\section*{The CHSH inequality and the Tsirelson bound for polarization pairs}

\subsection*{Problem}

A source sends one photon to Alice and one to Bob. In each trial Alice chooses one of two settings $a,a'$ and records an outcome $x=\pm1$, while Bob chooses one of two settings $b,b'$ and records $y=\pm1$. With $P(x,y|a,b)$ the joint probability of the outcomes, the correlation is
\begin{equation}
E(a,b)=\sum_{x,y=\pm1}xy\,P(x,y|a,b),
\label{eq:E}
\end{equation}
and the Clauser--Horne--Shimony--Holt (CHSH) combination is
\begin{equation}
S=E(a,b)-E(a,b')+E(a',b)+E(a',b').
\label{eq:S}
\end{equation}

\begin{enumerate}
\item[(a)] Find the bound on $|S|$ for local hidden variables.
\item[(b)] Find the bound on $|S|$ in quantum theory.
\item[(c)] Find $E(a,b)$ for a polarization Bell state mixed with unpolarized pairs.
\item[(d)] Find the largest $|S|$ for this state and the visibility needed to violate the bound of (a).
\item[(e)] Include accidental coincidences and find the standard deviation of an estimate of $S$.
\item[(f)] Evaluate the results for a model PPKTP Sagnac source at $810$ nm.
\end{enumerate}

\subsection*{Solution (a): local hidden variables}

\textbf{Premises.}
\begin{enumerate}
\item[L1.] Each trial gives an outcome on both sides and is described by a variable $\xi$ with a probability density $q(\xi)\ge0$, $\int q(\xi)\,d\xi=1$.
\item[L2.] The density $q(\xi)$ does not depend on the settings.
\item[L3.] For given $\xi$ the two outcomes are independent, and the probability of each does not depend on the setting at the other side.
\end{enumerate}
Together these premises give
\begin{equation}
P(x,y|a,b)=\int d\xi\,q(\xi)\,P_A(x|a,\xi)\,P_B(y|b,\xi).
\label{eq:local}
\end{equation}
Deterministic models are included as the case in which $P_A$ and $P_B$ take the values 0 and 1.

\textbf{Step 1: local mean values.} Define
\begin{equation}
\alpha(\xi)=\sum_x x\,P_A(x|a,\xi),\qquad
\beta(\xi)=\sum_y y\,P_B(y|b,\xi),
\end{equation}
and define $\alpha'$ and $\beta'$ in the same way for $a'$ and $b'$. Each is a mean of the numbers $\pm1$ and so lies in $[-1,1]$. When \eqref{eq:local} is inserted in \eqref{eq:E}, the double sum factorizes and $E(a,b)=\int q\,\alpha\beta\,d\xi$. By L2 the same density appears in all four correlations, so they combine under one integral:
\begin{equation}
S=\int d\xi\,q(\xi)\,s(\xi),\qquad
s=\alpha(\beta-\beta')+\alpha'(\beta+\beta').
\label{eq:s}
\end{equation}

\textbf{Step 2: bound at fixed $\xi$.} The numbers $|\beta-\beta'|$ and $|\beta+\beta'|$ are, in one order or the other, $|\beta|+|\beta'|$ and $\bigl||\beta|-|\beta'|\bigr|$. Their sum is therefore twice the larger of $|\beta|$ and $|\beta'|$. The triangle inequality and $|\alpha|,|\alpha'|\le1$ then give
\begin{equation}
|s|\le|\beta-\beta'|+|\beta+\beta'|=2\max(|\beta|,|\beta'|)\le2.
\end{equation}

\textbf{Step 3: average.} Since $q$ is non-negative and normalized, $|S|\le\int q\,|s|\,d\xi$ yields the CHSH inequality
\begin{equation}
\boxed{|S|\le2.}
\label{eq:chsh}
\end{equation}
The bound is attained: a model in which every outcome is $+1$ has $S=1-1+1+1=2$.

\subsection*{Solution (b): quantum theory}

\textbf{Premises.}
\begin{enumerate}
\item[Q1.] The pair is described by a density operator $\rho$ on the tensor product of two finite-dimensional Hilbert spaces, and $\rho$ does not depend on the settings.
\item[Q2.] Each setting of Alice is described by two positive semidefinite operators $F_\pm(a)$ on her space with $F_++F_-=I$, where $I$ is the identity. Bob has corresponding operators $G_\pm(b)$ on his space.
\item[Q3.] The probabilities follow the Born rule, $P(x,y|a,b)=\mathrm{Tr}[\rho\,F_x(a)\otimes G_y(b)]$.
\end{enumerate}

\textbf{Step 1: the CHSH operator.} Put $A=F_+(a)-F_-(a)$ and $B=G_+(b)-G_-(b)$, and define $A'$ and $B'$ likewise. The eigenvalues of $F_+$ lie in $[0,1]$, so those of the Hermitian operator $A=2F_+-I$ lie in $[-1,1]$. The mean of $A^2$ in any state is thus at most 1, and the same holds for $A'$, $B$ and $B'$. The Born rule turns \eqref{eq:E} into $E(a,b)=\mathrm{Tr}[\rho\,A\otimes B]$, so that
\begin{equation}
S=\mathrm{Tr}(\rho\,\hat S),\qquad
\hat S=A\otimes(B-B')+A'\otimes(B+B').
\label{eq:Sop}
\end{equation}

\textbf{Step 2: a sum of squares.} Introduce the Hermitian operators
\begin{equation}
X=A\otimes I-I\otimes\frac{B-B'}{\sqrt2},\qquad
Y=A'\otimes I-I\otimes\frac{B+B'}{\sqrt2}.
\label{eq:XY}
\end{equation}
Operators on different factors of the tensor product commute, so the two cross terms in each square are equal:
\begin{align}
X^2&=A^2\otimes I+\tfrac12\,I\otimes(B-B')^2-\sqrt2\,A\otimes(B-B'),\\
Y^2&=A'^2\otimes I+\tfrac12\,I\otimes(B+B')^2-\sqrt2\,A'\otimes(B+B').
\end{align}
The products $BB'$ and $B'B$ cancel in the sum $(B-B')^2+(B+B')^2=2B^2+2B'^2$. Adding the two lines and using \eqref{eq:Sop} therefore gives
\begin{equation}
\sqrt2\,\hat S=(A^2+A'^2)\otimes I+I\otimes(B^2+B'^2)-X^2-Y^2.
\label{eq:sos}
\end{equation}

\textbf{Step 3: take the mean.} By Step 1 the four squared observables contribute at most 4. The means of $X^2$ and $Y^2$ are non-negative, because each is the square of a Hermitian operator. Hence $\sqrt2\,S\le4$. Exchanging the labels of Alice's outcomes replaces $A,A'$ by $-A,-A'$, which preserves the premises and reverses the sign of $S$, so $-\sqrt2\,S\le4$ as well. The two inequalities form the Tsirelson bound
\begin{equation}
\boxed{|S|\le2\sqrt2.}
\label{eq:tsirelson}
\end{equation}

\textbf{Step 4: what a value above 2 requires.} A separable state $\rho=\sum_k q_k\,\rho_k^A\otimes\rho_k^B$, with probabilities $q_k$, gives Born probabilities of the form \eqref{eq:local} with $k$ in the role of $\xi$. It obeys \eqref{eq:chsh}, so $|S|>2$ requires an entangled state.

For projective measurements the four observables square to $I$. Then $(B-B')(B+B')=[B,B']$ and $(B+B')(B-B')=-[B,B']$, and squaring \eqref{eq:Sop} gives
\begin{equation}
\hat S^2=4\,I\otimes I+[A,A']\otimes[B,B'].
\end{equation}
The variance of $\hat S$ is non-negative, so $S^2\le\mathrm{Tr}(\rho\,\hat S^2)$. If either commutator vanishes, this reads $S^2\le4$. A violation with projective measurements thus requires non-commuting observables on both sides.

\subsection*{Solution (c): polarization correlations}

\textbf{Conventions.} Each photon has the orthonormal polarization states $|\mathrm h\rangle$ (horizontal) and $|\mathrm v\rangle$ (vertical). In this basis $\sigma_z=|\mathrm h\rangle\langle\mathrm h|-|\mathrm v\rangle\langle\mathrm v|$ and $\sigma_x=|\mathrm h\rangle\langle\mathrm v|+|\mathrm v\rangle\langle\mathrm h|$. In two-photon kets Alice's photon is written first. A setting is now the angle of an ideal two-port analyzer, counted on each side from $\mathrm h$ towards $\mathrm v$.

\textbf{Step 1: the analyzer.} At angle $a$ the outcomes $+1$ and $-1$ belong, respectively, to
\begin{equation}
|a\rangle=\cos a\,|\mathrm h\rangle+\sin a\,|\mathrm v\rangle,\qquad
|a_\perp\rangle=-\sin a\,|\mathrm h\rangle+\cos a\,|\mathrm v\rangle.
\end{equation}
With the double-angle formulas the observable becomes
\begin{equation}
A=|a\rangle\langle a|-|a_\perp\rangle\langle a_\perp|
=\sigma_z\cos2a+\sigma_x\sin2a,
\label{eq:analyzer}
\end{equation}
and Bob's observable has the same form with $b$ in place of $a$.

\textbf{Step 2: the state.} The pair is taken to be in the mixture
\begin{equation}
\rho_V=V|\Phi\rangle\langle\Phi|+(1-V)\,\frac{I\otimes I}{4},\qquad
|\Phi\rangle=\frac{|\mathrm{hh}\rangle+|\mathrm{vv}\rangle}{\sqrt2},
\label{eq:state}
\end{equation}
with $0\le V\le1$. The addition theorems give the four amplitudes of the Bell state $|\Phi\rangle$:
\begin{align}
\langle a,b|\Phi\rangle=\langle a_\perp,b_\perp|\Phi\rangle
&=\frac{\cos a\cos b+\sin a\sin b}{\sqrt2}=\frac{\cos(a-b)}{\sqrt2},\\
\langle a,b_\perp|\Phi\rangle=-\langle a_\perp,b|\Phi\rangle
&=\frac{\sin a\cos b-\cos a\sin b}{\sqrt2}=\frac{\sin(a-b)}{\sqrt2}.
\end{align}

\textbf{Step 3: the probabilities.} The unpolarized part of \eqref{eq:state} adds $(1-V)/4$ to each of the four probabilities. Each result with equal outcomes has probability $\tfrac12V\cos^2(a-b)+\tfrac14(1-V)$, and each result with opposite outcomes has probability $\tfrac12V\sin^2(a-b)+\tfrac14(1-V)$. The double-angle formulas combine these into
\begin{equation}
P(x,y|a,b)=\tfrac14\bigl[1+xy\,V\cos2(a-b)\bigr].
\label{eq:P}
\end{equation}
Summing over $y$ gives $1/2$ for either value of $x$, whatever the angle $b$, and the same holds with the two sides exchanged. Inserting \eqref{eq:P} in \eqref{eq:E}, with $\sum xy=0$ and $\sum(xy)^2=4$, gives
\begin{equation}
\boxed{E(a,b)=V\cos2(a-b).}
\label{eq:corr}
\end{equation}
As one analyzer turns, each probability \eqref{eq:P} oscillates between $P_{\max}=(1+V)/4$ and $P_{\min}=(1-V)/4$. The weight $V$ therefore equals the fringe visibility $(P_{\max}-P_{\min})/(P_{\max}+P_{\min})$.

\subsection*{Solution (d): the visibility threshold}

\textbf{Step 1: evaluate $S$.} Choose
\begin{equation}
a=0,\qquad a'=\frac\pi4,\qquad b=\frac\pi8,\qquad b'=\frac{3\pi}8,
\label{eq:angles}
\end{equation}
that is, $0^\circ$ and $45^\circ$ for Alice, and $22.5^\circ$ and $67.5^\circ$ for Bob. Three of the four angle differences have magnitude $\pi/8$, and $|a-b'|=3\pi/8$. Equation \eqref{eq:corr} gives
\begin{equation}
E(a,b)=E(a',b)=E(a',b')=\frac V{\sqrt2},\qquad
E(a,b')=-\frac V{\sqrt2}.
\label{eq:four}
\end{equation}
The negative correlation is the one that carries the minus sign in \eqref{eq:S}, so the four terms add:
\begin{equation}
\boxed{S=2\sqrt2\,V.}
\label{eq:SV}
\end{equation}

\textbf{Step 2: the Tsirelson bound is attained.} At the angles \eqref{eq:angles}, equation \eqref{eq:analyzer} gives $A=\sigma_z$, $A'=\sigma_x$, $B=(\sigma_z+\sigma_x)/\sqrt2$ and $B'=(\sigma_x-\sigma_z)/\sqrt2$. Hence $B-B'=\sqrt2\,\sigma_z$, $B+B'=\sqrt2\,\sigma_x$ and
\begin{equation}
\hat S=\sqrt2\,(\sigma_z\otimes\sigma_z+\sigma_x\otimes\sigma_x).
\end{equation}
Both products leave $|\Phi\rangle$ unchanged, so $|\Phi\rangle$ is an eigenvector of $\hat S$ with eigenvalue $2\sqrt2$. The operators \eqref{eq:XY} become $X=\sigma_z\otimes I-I\otimes\sigma_z$ and $Y=\sigma_x\otimes I-I\otimes\sigma_x$. Both annihilate $|\Phi\rangle$, so the subtracted terms in \eqref{eq:sos} have zero mean. The constant in \eqref{eq:tsirelson} therefore cannot be lowered.

\textbf{Step 3: no other analyzers do better.} An analyzer that separates two orthogonal polarizations, linear or elliptical, has an observable with eigenvalues $+1$ and $-1$ and hence with zero trace. The trace of a tensor product is the product of the traces, so $\mathrm{Tr}\,\hat S=0$ for any four such analyzers. The unpolarized part of \eqref{eq:state} then drops out of \eqref{eq:Sop}, and \eqref{eq:tsirelson} applied to $|\Phi\rangle$ gives
\begin{equation}
|S|=V\,\bigl|\langle\Phi|\hat S|\Phi\rangle\bigr|\le2\sqrt2\,V.
\end{equation}
The angles \eqref{eq:angles} are thus optimal. For the state \eqref{eq:state} and such analyzers, a violation of \eqref{eq:chsh} requires $2\sqrt2\,V>2$, that is,
\begin{equation}
\boxed{V>\frac1{\sqrt2}\approx0.707.}
\label{eq:threshold}
\end{equation}
At the angles \eqref{eq:angles} this condition is also sufficient.

\textbf{Step 4: a local model up to the threshold.} Let $x,x',y,y'$ be preassigned outcomes for the settings $a,a',b,b'$. Let the source pick one of the following four rows with equal probability:
\begin{equation}
\begin{array}{cccc|cccc}
x&x'&y&y'&xy&xy'&x'y&x'y'\\ \hline
+&+&+&+&+&+&+&+\\
-&+&+&+&-&-&+&+\\
+&+&+&-&+&-&+&-\\
+&-&+&-&+&-&-&+
\end{array}
\end{equation}
The four product columns have the means $\tfrac12,-\tfrac12,\tfrac12,\tfrac12$. Let the source also multiply all four outcomes by a common sign, $+1$ or $-1$ with equal probability. This leaves the products unchanged and makes the mean of each single outcome zero.

Use this rule with probability $w$, and otherwise let the two sides give independent, equally likely outcomes $\pm1$. The model satisfies L1--L3 and has correlations $\pm w/2$ with the signs of \eqref{eq:four}. It matches \eqref{eq:four} for $w=\sqrt2\,V$, which is an admissible probability when $V\le1/\sqrt2$. A distribution of two variables $\pm1$ is fixed by their means and their correlation through
\begin{equation}
P(x,y)=\tfrac14\bigl[1+x\langle x\rangle+y\langle y\rangle+xy\,E\bigr],
\end{equation}
so the model reproduces all sixteen probabilities \eqref{eq:P} at the angles \eqref{eq:angles}. At these angles a local model therefore exists for $V\le1/\sqrt2$, and by part (a) none exists for $V>1/\sqrt2$.

\subsection*{Solution (e): accidental coincidences and counting statistics}

\textbf{Premises.}
\begin{enumerate}
\item[C1.] Independent pairs are emitted at the times of a Poisson process of rate $R$. Each is in the state \eqref{eq:state} with an intrinsic visibility $V_0$.
\item[C2.] Each photon is detected with probability $\eta$, independently of its polarization, of the settings and of all other photons. The detectors have no dark counts and no dead time, and the two photons of a pair register at the same time.
\item[C3.] Every combination of a click at Alice and a click at Bob separated by at most $\tau/2$ is counted as a coincidence.
\item[C4.] The coincidences are the trials. The local models under test are those for which L1--L3 hold in this selected ensemble (fair sampling).
\end{enumerate}

\textbf{Step 1: the rates.} Both photons of a pair are detected with probability $\eta^2$, which gives the rate $C_t$ of true coincidences. Alice registers clicks at the rate $\eta R$. Given one of her clicks, the other pairs still form a Poisson process of rate $R$, so they give Bob on average $\eta R\tau$ clicks within the window of full width $\tau$. The product of these two factors is the rate $C_a$ of accidental coincidences:
\begin{equation}
C_t=\eta^2R,\qquad C_a=\eta^2R^2\tau.
\label{eq:rates}
\end{equation}

\textbf{Step 2: the visibility.} The partial trace of \eqref{eq:state} over either photon is $I/2$. Two photons from different pairs are independent by C1, so their joint state is $I\otimes I/4$. True coincidences make up the fraction $f=C_t/(C_t+C_a)=1/(1+R\tau)$ of all coincidences, and the counted ensemble is described by
\begin{equation}
f\rho_{V_0}+(1-f)\,\frac{I\otimes I}{4}=\rho_V,\qquad
V=fV_0=\frac{V_0}{1+R\tau}.
\label{eq:Veff}
\end{equation}
This state has the form \eqref{eq:state}, so parts (c) and (d) apply to it, and the efficiency $\eta$ has cancelled. The condition \eqref{eq:threshold} becomes
\begin{equation}
R\tau<\sqrt2\,V_0-1.
\label{eq:Rmax}
\end{equation}

\textbf{Step 3: the standard deviation.} Model the data at each of the four pairs of settings as $N$ independent draws from \eqref{eq:P}, with the four samples independent of one another. If $N_{xy}$ draws give the outcomes $x,y$, the sample mean of the product $xy$ is
\begin{equation}
\bar E=\frac{N_{++}+N_{--}-N_{+-}-N_{-+}}{N}.
\end{equation}
A single product has mean $E$ and square 1, hence variance $1-E^2$. The estimate $\bar E$ thus has mean $E$ and variance $(1-E^2)/N$. The variances of the four independent estimates add, whatever their signs in \eqref{eq:S}, and each has $E^2=V^2/2$ by \eqref{eq:four}. The estimate of $S$ therefore has the standard deviation
\begin{equation}
\Delta S=\sqrt{\frac4N\Bigl(1-\frac{V^2}2\Bigr)}=\sqrt{\frac{4-2V^2}{N}}.
\label{eq:sigma}
\end{equation}

\subsection*{Solution (f): a model Sagnac source}

\textbf{The model.} A periodically poled potassium titanyl phosphate (PPKTP) crystal in a Sagnac loop is pumped equally in both directions and emits both photons at $\lambda_s=810$ nm. Each direction is assumed to yield one $\mathrm h$ and one $\mathrm v$ photon. The polarizing beam splitter that closes the loop sends the $\mathrm h$ photon to Alice for one direction and to Bob for the other. The two alternatives are taken to be indistinguishable in all other respects, so their amplitudes add to $(|\mathrm{hv}\rangle+e^{i\varphi}|\mathrm{vh}\rangle)/\sqrt2$. The phase is set to $\varphi=0$, and a half-wave plate in Bob's arm exchanges $\mathrm h$ and $\mathrm v$, which gives $|\Phi\rangle$. Imperfections of the source are represented by the unpolarized admixture of C1.

The following parameters are assumed, and the results are those of this model:
\begin{itemize}
\item continuous pump power $W=5$ mW;
\item conversion probability per pump photon $\varepsilon=10^{-9}$, independent of power;
\item intrinsic visibility $V_0=0.98$, independent of power;
\item detection probability $\eta=0.25$ and coincidence window $\tau=2$ ns;
\item sample size $N=10000$ for each pair of settings.
\end{itemize}

\textbf{Rates.} Energy conservation fixes the pump wavelength at $\lambda_p=\lambda_s/2=405$ nm. A pump photon carries the energy $2\pi\hbar c/\lambda_p$, so the pair rate is
\begin{equation}
R=\frac{\varepsilon W\lambda_p}{2\pi\hbar c}=1.02 \times 10^{7}\ \mathrm{s^{-1}},\qquad R\tau=0.0204.
\label{eq:Rnum}
\end{equation}
Equation \eqref{eq:rates} gives $C_t=6.37 \times 10^{5}\ \mathrm{s^{-1}}$ and $C_a=1.30 \times 10^{4}\ \mathrm{s^{-1}}$.

\textbf{Visibility and CHSH value.} Equation \eqref{eq:Veff} gives $V=0.960$, which lies above the threshold \eqref{eq:threshold}. At the angles \eqref{eq:angles} each correlation has the magnitude $V/\sqrt2=0.679$. Equations \eqref{eq:SV} and \eqref{eq:sigma} then give
\begin{equation}
\boxed{S=2.716,\qquad\Delta S=0.015.}
\end{equation}
This value exceeds the local bound 2 by $49$ standard deviations and lies below the Tsirelson bound $2\sqrt2\approx2.828$.

\textbf{Range of pump power.} Inserting the expression \eqref{eq:Rnum} for $R$ in \eqref{eq:Rmax} shows that the model source violates the CHSH inequality for pump powers
\begin{equation}
0<W<\frac{2\pi\hbar c}{\varepsilon\lambda_p\tau}\bigl(\sqrt2\,V_0-1\bigr)=94.6\ \mathrm{mW}.
\end{equation}

The pump power $W$ is varied in the figure, which shows $S=2\sqrt2\,V_0/(1+R\tau)$ for the model source and for two lower intrinsic visibilities, at fixed $\varepsilon=10^{-9}$, $\tau=2$ ns and $\lambda_p=405$ nm. Each curve starts from $2\sqrt2\,V_0$, below the Tsirelson bound, and falls as accidental coincidences make up a growing share of the counts. For $V_0=0.98$ it crosses the local bound 2 at $94.6$ mW, and with a lower intrinsic visibility the violation is lost at a lower power.

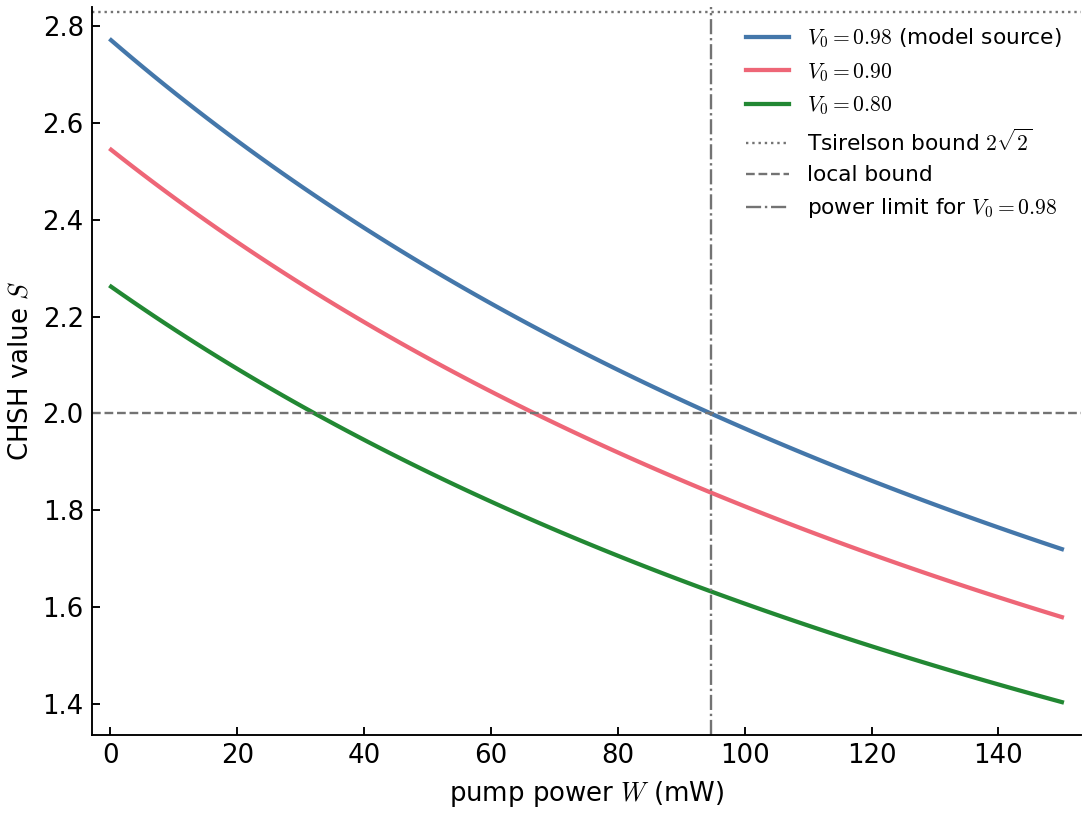

